\section*{The bar and the question}

A clear mask carries one long opaque bar of width $w$. The bar is an assist feature: it should shape the light near a main pattern without leaving a line of its own in the resist. How wide may it be?

Fix the conventions first. All lengths are measured at wafer scale, so $w$ is the mask width divided by the reduction ratio. The coordinate $x$ runs across the bar, with $x=0$ at its centre. A plane wave whose direction makes an angle $\theta$ with the axis, in the plane across the bar, has spatial frequency $f=\sin\theta/\lambda$ in air and field $e^{2\pi i f x}$. The slit-like pupil passes each frequency with $|f|\le F$ unchanged and blocks the rest, where
\begin{equation}
F=\frac{\mathrm{NA}}{\lambda}. \label{F}
\end{equation}

The illumination is one tilted plane wave of frequency $f_0=\sigma F$ with $|\sigma|<1$. The tilt therefore lies inside the pupil. The mask is thin: it multiplies the incoming field by 1 in the clear area and by 0 in the bar. Fields are scalars, the image is in focus, and the clear field has intensity 1.

The resist follows a constant threshold $I_t$, with $0<I_t<1$. The bar prints if the image intensity falls to $I_t$ or below at any point. The ``largest'' bar means the upper end of the range of safe widths that starts at $w=0$.

One dimensionless width will serve throughout:
\begin{equation}
a=2Fw=\frac{2\,\mathrm{NA}\,w}{\lambda}. \label{a}
\end{equation}

\textbf{Predict.} As $w$ shrinks to zero, the centre intensity rises to 1. Does the first drop below 1 depend on the tilt? Write down your guess before you go on. Two routes will test it: the first counts diffraction orders, the second adds up strips of the mask.

\section*{Route 1: count the diffraction orders}

\subsection*{Step 1. Repeat the bar}

Replace the single bar by a grating of identical bars with pitch $p>w$, one of them centred on $x=0$. At the end, let $p$ grow without limit, so that the neighbours move away.

The grating is periodic, so its transmission is a Fourier series. Write it as the clear mask minus the bars:
\begin{equation}
t(x)=1-\sum_m b_m e^{2\pi i m x/p}. \label{series}
\end{equation}

\textbf{Predict.} What is $b_0$, the mean of the opaque part? It is the covered fraction, $w/p$. For the other orders, integrate over one bar:
\begin{equation}
b_m=\frac1p\int_{-w/2}^{w/2}\cos\frac{2\pi m x}{p}\,dx
=\frac wp\,S\!\left(\frac{\pi m w}{p}\right),\qquad S(u)=\frac{\sin u}{u}, \label{bm}
\end{equation}
with $S(0)=1$. The sine part of the exponential has dropped out because the bar is symmetric about $x=0$.

\subsection*{Step 2. Tilt the light}

The incoming wave multiplies the transmission by $e^{2\pi i f_0x}$. Order $m$ therefore leaves the mask with frequency $f_0+m/p$. Its strength $b_m$ is unchanged.

\textbf{Predict.} Which orders get through the pupil? Those with
\begin{equation}
-F\le f_0+\frac mp\le F . \label{pass}
\end{equation}
The clear wave itself has frequency $f_0$ and passes, since the tilt is inside the pupil. At $x=0$ every exponential equals 1, so the centre field is
\begin{equation}
E_p(0)=1-\sum_{\mathrm{passed}\ m} b_m . \label{Ep}
\end{equation}

\subsection*{Step 3. Count}

Condition (\ref{pass}) confines $m$ to an interval of length $2Fp$. The number $N$ of integers in that interval differs from $2Fp$ by at most 1, wherever the interval lies.

\textbf{Predict.} What does the tilt do to this count when $p$ is large? It slides the comb of orders across the pupil. Orders leave at one edge and enter at the other, and $N/p$ tends to $2F$ for each in-pupil tilt.

Now let the bar be narrow. Then $S$ is close to 1 for every passed order, and each removes the same amplitude $w/p$. To leading order in $w$, the total removed amplitude is
\begin{equation}
N\,\frac wp\;\longrightarrow\;2Fw=a . \label{count}
\end{equation}
So the centre field is $1-a$, whatever the tilt. This answers the opening question: the first drop does not depend on the tilt.

\subsection*{Step 4. Find the size of what was dropped}

Keep the factor $S$ this time. The orders are spaced by $1/p$ in frequency, so as $p$ grows the sum in (\ref{Ep}) becomes an integral over the frequency shift $\nu=m/p$:
\begin{equation}
E(0)=1-\int_{-F-f_0}^{F-f_0} w\,S(\pi w\nu)\,d\nu . \label{full}
\end{equation}

\textbf{Predict.} Does the factor $S$ make the centre brighter or darker than the count suggested? For real $u$ we have $1-u^2/6\le S(u)\le1$. Less amplitude is removed than $a$, so the field is higher than $1-a$. Integrating the lower bound for $S$ gives the largest possible excess:
\begin{equation}
0\le E(0)-(1-a)\le\frac{\pi^2}{9}\,w^3F\left(F^2+3f_0^2\right). \label{excess}
\end{equation}
The excess is of third order in $w$. The tilt first enters there.

Squaring the field gives the centre intensity
\begin{equation}
I(0)\simeq(1-a)^2=\left(1-\frac{2\,\mathrm{NA}\,w}{\lambda}\right)^2 . \label{I}
\end{equation}
By (\ref{excess}), the terms of first and second order in $w$ are both correct here.

\subsection*{Step 5. Apply the threshold}

\textbf{Predict.} Solve $(1-a)^2>I_t$ for $a$. How many ranges do you find?

There are two: $a<1-\sqrt{I_t}$ and $a>1+\sqrt{I_t}$. The second does not start at zero width, so it is not the range we seek. The first gives
\begin{equation}
w<w_{\max}=\frac{\lambda}{2\,\mathrm{NA}}\left(1-\sqrt{I_t}\right). \label{result}
\end{equation}

One point remains. Could the image be darker away from the centre? At a general $x$, each passed order carries a phase factor of modulus 1. The removed field therefore has modulus at most $a$, while the clear wave has modulus 1. For $a<1$ the total field has modulus at least $1-a$. In the narrow-bar model this minimum is reached at the centre, so testing the centre is enough.

\section*{Route 2: remove strips from a clear mask}

\subsection*{Step 1. Image one thin strip}

Start again, this time without a grating or a Fourier series. Ask what a very thin open strip at $x'=0$ sends to the wafer. The strip radiates equally into all frequencies, and the pupil keeps those between $-F$ and $F$. Per unit strip width, the image field is
\begin{equation}
h(x)=\int_{-F}^{F}e^{2\pi i f x}\,df=\frac{\sin(2\pi F x)}{\pi x},\qquad h(0)=2F . \label{h}
\end{equation}

\textbf{Predict.} Where is $|h|$ largest? The integrand has modulus 1 and the interval has length $2F$, so
\begin{equation}
|h(x)|\le 2F, \label{hb}
\end{equation}
with equality at $x=0$, where all the waves are in step.

\subsection*{Step 2. Rebuild the clear field}

A strip at $x'$ is lit with field $e^{2\pi i f_0x'}$. It contributes $e^{2\pi i f_0x'}h(x-x')\,dx'$ to the image. Add all strips of a clear mask and look at $x=0$. Since $h$ is even, the sine part cancels:
\begin{equation}
E_{\mathrm{clear}}(0)=\int_{-\infty}^{\infty}\frac{\sin(2\pi Fx')\cos(2\pi f_0x')}{\pi x'}\,dx' . \label{clear}
\end{equation}

\textbf{Predict.} What value should this integral have? Split the product into two sines with frequencies $F+f_0$ and $F-f_0$, each with weight one half. Both frequencies are positive for an in-pupil tilt. Dirichlet's integral states that
\begin{equation}
\int_{-\infty}^{\infty}\frac{\sin(ku)}{u}\,du=\pi\qquad(k>0). \label{dir}
\end{equation}
Each half therefore contributes $1/2$, and the clear field is 1. The strips have the right normalization.

This step also shows why the tilt must stay inside the pupil. If $f_0>F$, the second sine changes sign, the two halves cancel, and the clear field is dark.

\subsection*{Step 3. Take out the strips under the bar}

The bar blocks the strips with $|x'|<w/2$. Subtract their contributions:
\begin{equation}
E(0)=1-\int_{-w/2}^{w/2}h(x')\cos(2\pi f_0x')\,dx' . \label{E2}
\end{equation}

\textbf{Predict.} For a narrow bar, what is the integral to leading order? Across the bar, $h$ is close to $h(0)=2F$ and the cosine is close to 1. The integral is $2Fw=a$, so once more the centre field is $1-a$ and the intensity is $(1-a)^2$.

In this picture the tilt appears as a phase that varies across the bar. A bar much narrower than the period $1/|f_0|$ of that phase gives it no room to change, and the tilt drops out.

To see how the next term arises, expand the integrand in (\ref{E2}) to second order in $x'$:
\begin{equation}
h(x')\cos(2\pi f_0x')\simeq2F\left[1-\frac{2\pi^2}{3}\left(F^2+3f_0^2\right)x'^2\right]. \label{exp}
\end{equation}
The integral of $x'^2$ over the bar is $w^3/12$. The removed amplitude is thus smaller than $a$ by $\pi^2w^3F(F^2+3f_0^2)/9$ at this order. It is the term that bounds the excess in (\ref{excess}), now reached through real space.

\subsection*{Step 4. Turn the estimate into a guarantee}

Now drop the assumption that the bar is narrow, and look at any point $x$ of the image. By (\ref{hb}), no strip of width $dx'$ can remove more than $2F\,dx'$. The whole bar cannot remove more than $a$.

\textbf{Predict.} What does this say about the darkest point of the image? For $a<1$,
\begin{equation}
|E(x)|\ge1-a,\qquad I(x)\ge(1-a)^2 . \label{guard}
\end{equation}

To keep the image above threshold it is therefore sufficient that $1-a>\sqrt{I_t}$, which is
\begin{equation}
w<\frac{\lambda}{2\,\mathrm{NA}}\left(1-\sqrt{I_t}\right). \label{result2}
\end{equation}
This is the width found by counting orders. For a bar of finite width the condition is a guarantee. In the narrow-bar model, where the centre intensity equals $(1-a)^2$, it is also necessary, and its right-hand side is the largest width.

\textbf{Predict.} Does the guarantee survive if the source has several poles, all inside the pupil? Mutually incoherent poles add their intensities, with weights that sum to 1 in the clear field. Each pole obeys (\ref{guard}), so their weighted mean obeys it too.

\section*{Put in the numbers}

Take a dry ArF exposure with $\mathrm{NA}=$ 0.75 and $I_t=$ 0.35. The wavelength is set to an assumed 193 nm.

The scale $\lambda/(2\,\mathrm{NA})$ is 129 nm. The factor $1-\sqrt{I_t}$ is 0.408. The limit is therefore
\begin{equation}
w_{\max}=52.5\ \mathrm{nm}. \label{num}
\end{equation}

\textbf{Predict.} Two trial bars are 40 nm and 60 nm wide. Which one stays clear of the threshold?

For the narrower bar, (\ref{I}) gives a centre intensity of 0.475, which is above threshold. For the wider bar it gives 0.285, which is below. The first bar is safe and the second prints.

\textbf{Predict.} Suppose you forget the square root and use $1-I_t$ in place of $1-\sqrt{I_t}$. What centre intensity would you get? The field would be $1-a=I_t$, so the intensity would be $I_t^2=$ 0.122. This lies below the threshold, and the bar would print. The square root is there because the bar subtracts from the field, while the resist responds to the intensity.

\subsection*{How much room does the guarantee leave?}

The integral in (\ref{full}) can be written with the sine integral $\mathrm{Si}(z)=\int_0^z S(u)\,du$. In terms of $a$ and $\sigma$,
\begin{equation}
E(0)=1-\frac1\pi\left[\mathrm{Si}\!\left(\frac{\pi a(1-\sigma)}2\right)+\mathrm{Si}\!\left(\frac{\pi a(1+\sigma)}2\right)\right]. \label{Si}
\end{equation}

\textbf{Predict.} Does this field fall steadily as the bar widens? Differentiate:
\begin{equation}
\frac{dE(0)}{da}=-\frac{2}{\pi a}\sin\frac{\pi a}{2}\,\cos\frac{\pi a\sigma}{2}. \label{slope}
\end{equation}
For $0<a<1$ both angles have modulus below $\pi/2$, so the slope is negative. The centre field can cross $\sqrt{I_t}$ at most once in this range.

Compare light along the axis, $\sigma=0$, with an assumed tilt of $\sigma=$ 0.8. At $w=w_{\max}$ the centre intensity from (\ref{Si}) is 0.361 on axis and 0.382 for the tilted wave. Both exceed the threshold, as (\ref{guard}) requires.

The centre reaches the threshold at a width of 53.8 nm on axis and 56.8 nm for the tilted wave. Both widths are larger than $w_{\max}$, and the tilted wave allows the larger one. The trial bar of 60 nm exceeds them both, so the full centre formula confirms that it prints.

The comparison of on-axis and tilted light is plotted here as centre intensity against bar width, together with the narrow-bar estimate (\ref{I}), for $\mathrm{NA}=$ 0.75, a wavelength of 193 nm and tilts $\sigma=0$ and $\sigma=$ 0.8. The three curves leave the clear-field value together and separate as the bar widens. The narrow-bar estimate reaches the threshold first, at $w_{\max}$, and the tilted wave reaches it last.

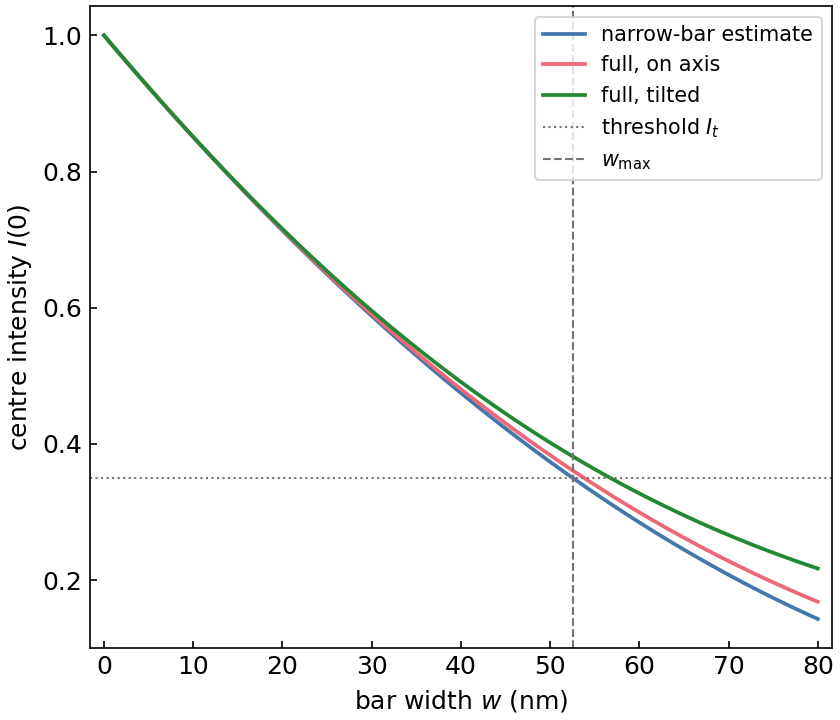

\section*{What each route assumes}

\subsection*{Shared premises}

Both routes use a thin mask, scalar fields, a long bar, a tilt in the plane across the bar, and a pupil that passes the band $|f|\le F$ with uniform strength. Both place the illumination inside the pupil and use a constant-threshold resist. The bar stands alone, so light from a neighbouring main pattern is not included.

\subsection*{Route 1}

The order count treats the isolated bar as the limit of a grating with growing pitch. It needs $S$ close to 1 for every passed order. The largest frequency shift is $F+|f_0|$, so the condition is $\pi w(F+|f_0|)\ll1$. Inequality (\ref{excess}) then bounds the error in the centre field.

\subsection*{Route 2}

The strip sum assumes that the image is a linear superposition and that a shifted strip gives a shifted image. It uses Dirichlet's integral to fix the clear field. The equality $I(0)\simeq(1-a)^2$ again needs a narrow bar. The guarantee (\ref{guard}) needs $a<1$ but no narrowness beyond that.

\textbf{Predict.} Which result survives if the pupil adds a phase error $\phi(f)$, for instance from defocus? The integrand in (\ref{h}) gains a factor $e^{i\phi(f)}$ of modulus 1, so $|h|\le2F$ still holds. The clear wave gains a phase and keeps its modulus 1. The lower bound (\ref{guard}) therefore stands, and with it the safe width (\ref{result2}). The centre value (\ref{I}) does depend on a phase-free pupil, because the removed waves must all be in step with the clear wave to subtract their full amplitude.